## Finite gain and bandwidth in a capacitive charge amplifier

The differential capacitive sensor treated here delivers a charge that is proportional to displacement to first order in the ratio of displacement to gap. A charge amplifier turns this charge into a voltage through a feedback capacitor $C_f$. With infinite gain the conversion factor would be $-1/C_f$. A finite open-loop gain $A_0$ lowers the magnitude of this factor and, together with the amplifier's pole, sets the speed of the readout. Both effects follow from one charge balance and one amplifier equation.

### Premises and conventions

1. A movable plate is connected to the inverting input of an amplifier. The voltage of this node is $v_x$, that of the output is $v_o$, and all voltages are measured from signal ground, to which the non-inverting input is tied.
2. Two fixed electrodes form capacitances $C_1$ and $C_2$ with the movable plate. They are driven at $+V_d$ and $-V_d$.
3. A capacitance $C_p$ connects the input node to ground. It contains the wiring capacitance and the input capacitance of the amplifier.
4. The input node has no conducting path. Before the drive is applied, a reset has left every capacitor uncharged, so the net charge on the plates belonging to the node stays zero.
5. The amplifier is linear, has zero output resistance and has a single pole with time constant $\tau_a$:

$$\tau_a\frac{dv_o}{dt}+v_o=-A_0v_x,\qquad A_0>1. \tag{1}$$

6. The displacement $x$ is held fixed during a reading, so the capacitances are constant.

Frequencies $f$ are in cycles per unit time. The open-loop pole lies at $f_a=1/(2\pi\tau_a)$.

### The signal charge

The charge on the node side of each capacitor is its capacitance times the node voltage minus the voltage of the opposite plate. By premise 4 these charges add to zero:

$$C_1(v_x-V_d)+C_2(v_x+V_d)+C_pv_x+C_f(v_x-v_o)=0 .$$

Collecting the drive terms on the right gives

$$C_{in}v_x+C_f(v_x-v_o)=Q, \tag{2}$$

$$C_{in}=C_1+C_2+C_p,\qquad Q=(C_1-C_2)V_d .$$

The drive therefore acts like a charge $Q$ placed on the input node while both electrodes are grounded. The total input capacitance $C_{in}$ includes the sensor itself.

For parallel plates without fringing fields, let $g$ be the rest gap, $C_0$ the rest capacitance on each side, and $\xi=x/g$ with $|\xi|<1$, counted positive towards electrode 1. Then $C_1=C_0/(1-\xi)$ and $C_2=C_0/(1+\xi)$, so that

$$C_1-C_2=\frac{2C_0\xi}{1-\xi^2},\qquad C_1+C_2=\frac{2C_0}{1-\xi^2}. \tag{3}$$

To first order in $\xi$,

$$Q=2C_0V_d\,\frac{x}{g},\qquad C_{in}=2C_0+C_p. \tag{4}$$

The sum $C_1+C_2$ has no first-order term, so to this order the gain error does not depend on displacement.

### Static output

In the steady state the derivative in (1) vanishes and $v_x=-v_o/A_0$. Inserting this in (2) gives

$$-\frac{C_{in}+C_f}{A_0}\,v_o-C_fv_o=Q,$$

and hence

$$V_{out}=-\frac{Q}{C_f+(C_f+C_{in})/A_0}. \tag{5}$$

Define the total capacitance at the node, the feedback fraction and the loop gain by

$$C_T=C_f+C_{in},\qquad \beta=\frac{C_f}{C_T},\qquad L=A_0\beta .$$

Since $C_T/A_0=C_f/L$, equation (5) becomes

$$V_{out}=-\frac{Q}{C_f}\,\frac{L}{1+L}=-\frac{Q}{C_f}(1-\varepsilon),\qquad \varepsilon=\frac{1}{1+L}. \tag{6}$$

The fractional gain error $\varepsilon$ is governed by $L$, which is smaller than $A_0$ by the factor $\beta$.

The error has a direct charge interpretation. The input node does not stay at ground but settles at

$$v_x=-\frac{V_{out}}{A_0}=\frac{Q}{C_T(1+L)} .$$

Equation (2) can be written $Q=C_Tv_x-C_fv_o$. The part $C_Tv_x=\varepsilon Q$ is used to raise the node voltage, and the remainder $(1-\varepsilon)Q$ equals $-C_fV_{out}$ and sets the output voltage.

Two limits check (5). For $A_0\to\infty$ it gives $-Q/C_f$. For $C_f\to0$ it gives $-A_0Q/C_{in}$, which is the voltage $Q/C_{in}$ on an isolated input node multiplied by the open-loop gain.

### Sensitivity to the amplifier gain

If $A_0$ and $\beta$ are known and constant, dividing the reading by $1-\varepsilon$ removes the static error. A change of gain after this calibration leaves a residue. Let the gain change from $A_0$ to $rA_0$ at fixed capacitances. By (6) the ratio of the new output to the old one is

$$\frac{V'_{out}}{V_{out}}=\frac{rL}{1+rL}\,\frac{1+L}{L}=\frac{r(1+L)}{1+rL},$$

so the fractional change is

$$\frac{V'_{out}-V_{out}}{V_{out}}=\frac{r-1}{1+rL}. \tag{7}$$

For $r$ close to 1 this reduces to $\varepsilon(r-1)$: feedback reduces a small fractional gain change by the factor $1+L$.

### Time response

Equation (2) holds at every instant. Solved for the node voltage, it reads

$$v_x=\frac{Q+C_fv_o}{C_T}.$$

Substitution in (1) gives a first-order equation for the output:

$$\tau_a\frac{dv_o}{dt}+(1+L)v_o=-\frac{A_0}{C_T}Q. \tag{8}$$

Let the drive be switched on at $t=0$, so that $Q$ steps from zero to a constant. A finite right-hand side in (8) means that $v_o$ cannot jump, and hence $v_o(0)=0$. The solution is

$$v_o(t)=V_{out}\left(1-e^{-t/\tau}\right),\qquad \tau=\frac{\tau_a}{1+L}. \tag{9}$$

Its final value is $-A_0Q/[C_T(1+L)]$, which equals (6) because $A_0/C_T=L/C_f$.

The output comes within a fraction $\delta$ of its own final value after

$$t_\delta=\tau\ln\frac1\delta. \tag{10}$$

Relative to the ideal value $-Q/C_f$, the error at time $t$ is

$$1-(1-\varepsilon)\left(1-e^{-t/\tau}\right)=\varepsilon+(1-\varepsilon)e^{-t/\tau}.$$

Waiting removes the second term but not the first.

### Closed-loop bandwidth

For a sinusoidal drive, write the charge and the output as the real parts of $\hat Q e^{i2\pi ft}$ and $\hat v_oe^{i2\pi ft}$. Each time derivative becomes a factor $i2\pi f$, and (8) gives

$$\frac{\hat v_o}{\hat Q}=-\frac{A_0/C_T}{1+L+if/f_a}
=-\frac{1-\varepsilon}{C_f}\,\frac{1}{1+if/f_{cl}},$$

$$f_{cl}=f_a(1+L). \tag{11}$$

At $f=f_{cl}$ the magnitude is $1/\sqrt2$ of its low-frequency value. This defines the closed-loop bandwidth.

To express it through the unity-gain frequency $f_t$ of the open-loop amplifier, apply the same substitution to (1). The open-loop gain has magnitude $A_0/\sqrt{1+(f/f_a)^2}$. Setting this to 1 at $f=f_t$ gives

$$f_a=\frac{f_t}{\sqrt{A_0^2-1}},$$

and therefore

$$f_{cl}=f_t\,\frac{1+A_0\beta}{\sqrt{A_0^2-1}}
=f_t\beta\,\frac{1+1/L}{\sqrt{1-1/A_0^2}}. \tag{12}$$

When both $A_0\gg1$ and $L\gg1$, this reduces to

$$f_{cl}\approx f_t\,\frac{C_f}{C_f+C_{in}}. \tag{13}$$

The condition on $L$ is the stricter one, because $L<A_0$ and because $1/L$ enters (12) to first order while $1/A_0$ enters squared. Both factors that multiply $f_t\beta$ in (12) increase it, so (13) is a lower estimate of the bandwidth.

### Choice of the feedback capacitor

At fixed $C_{in}$ and $A_0$, a larger $C_f$ raises $\beta$ and $L$. The gain error falls and the bandwidth rises. The denominator of (5) also grows, so the output signal falls. Multiplying (6) by (11) gives the exchange between signal and speed:

$$|V_{out}|\,f_{cl}=\frac{|Q|}{C_T}\,A_0f_a. \tag{14}$$

If instead $\beta$ is fixed and the error must not exceed $\varepsilon_m$, equation (6) requires

$$A_0\ge\frac{1-\varepsilon_m}{\varepsilon_m\beta}. \tag{15}$$

### Numerical illustration: an integrated amplifier of low gain

Consider a model sensor read by an on-chip amplifier with $A_0=$ 100. The assumed capacitances are $C_0=$ 0.5 pF on each side, $C_p=$ 3 pF and $C_f=$ 0.5 pF. The assumed rest gap is 2000 nm, and the assumed unity-gain frequency is 10 MHz. The drive amplitude is $V_d=$ 1 V and the displacement is $x=$ 10 nm.

**Signal charge.** Equation (4) gives $Q=$ 5 fC and $C_{in}=$ 4 pF.

**Loop gain.** The total capacitance is $C_T=$ 4.50 pF. Hence $\beta=$ 0.111 and $L=$ 11.1.

**Static output.** The results are collected below.

| Quantity | Value |
|---|---|
| Ideal output $-Q/C_f$ | −10 mV |
| Output from (5) | −9.17 mV |
| Gain error $\varepsilon$ | 8.26 % |
| Open-loop pole $f_a$ | 0.100 MHz |
| Bandwidth from (12) | 1.21 MHz |
| Estimate $f_t\beta$ from (13) | 1.11 MHz |

Interpreting the output with the ideal factor $-1/C_f$ would give a displacement of 9.17 nm instead of 10 nm. The bandwidth from (12) exceeds the estimate (13) by 9.01 %, mainly through the factor $1+1/L$.

The full bandwidth (12) is compared with the estimate (13) as $C_f$ varies, with $A_0=$ 100, $C_{in}=$ 4 pF and $f_t=$ 10 MHz held fixed. Towards large $C_f$ the two curves approach each other. Below the value at which $L=1$, the estimate continues to fall, whereas the full bandwidth levels off at the open-loop pole $f_a$.

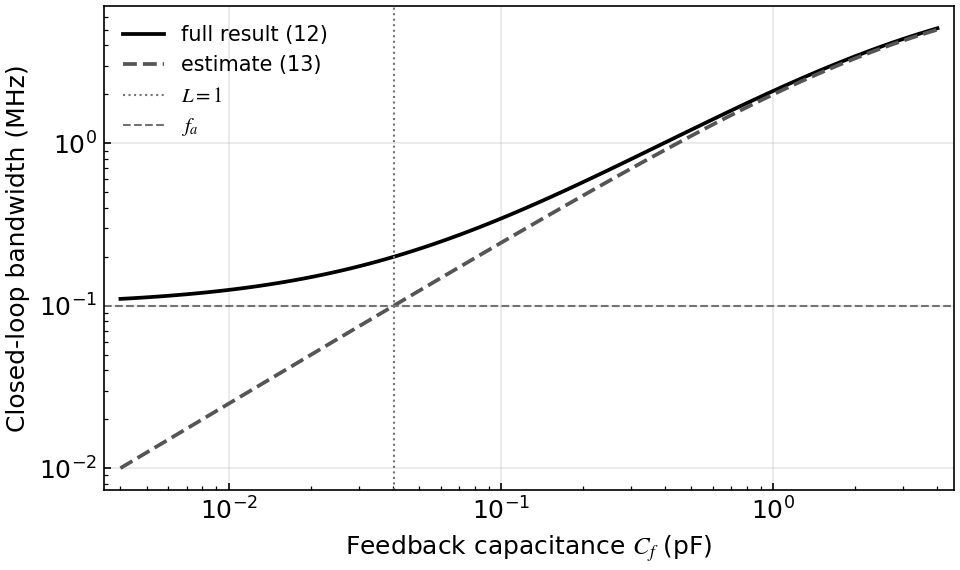

**Settling.** The closed-loop time constant is $\tau=1/(2\pi f_{cl})=$ 131 ns. By (10), the output is within 0.1 % of its final value after 908 ns. The static error $\varepsilon$ is still present then.

**Gain change.** If the open-loop gain falls to 80 after calibration, (7) gives a fractional output change of −2.02 %.

**Required gain.** With the same capacitances, a gain error of at most 1 % requires $A_0\ge$ 891 by (15).

**First-order step.** Inserting (3) in (5) without expansion gives

$$V_{out}=-\frac{2C_0V_d\,\xi}{(1-\xi^2)\left[C_f+(C_f+C_p)/A_0\right]+2C_0/A_0}.$$

For the present displacement its magnitude exceeds that of the first-order output by a fraction 2.5 × 10⁻⁵. In this model the finite loop gain, with its error of 8.26 %, thus dominates the error of the displacement reading after settling.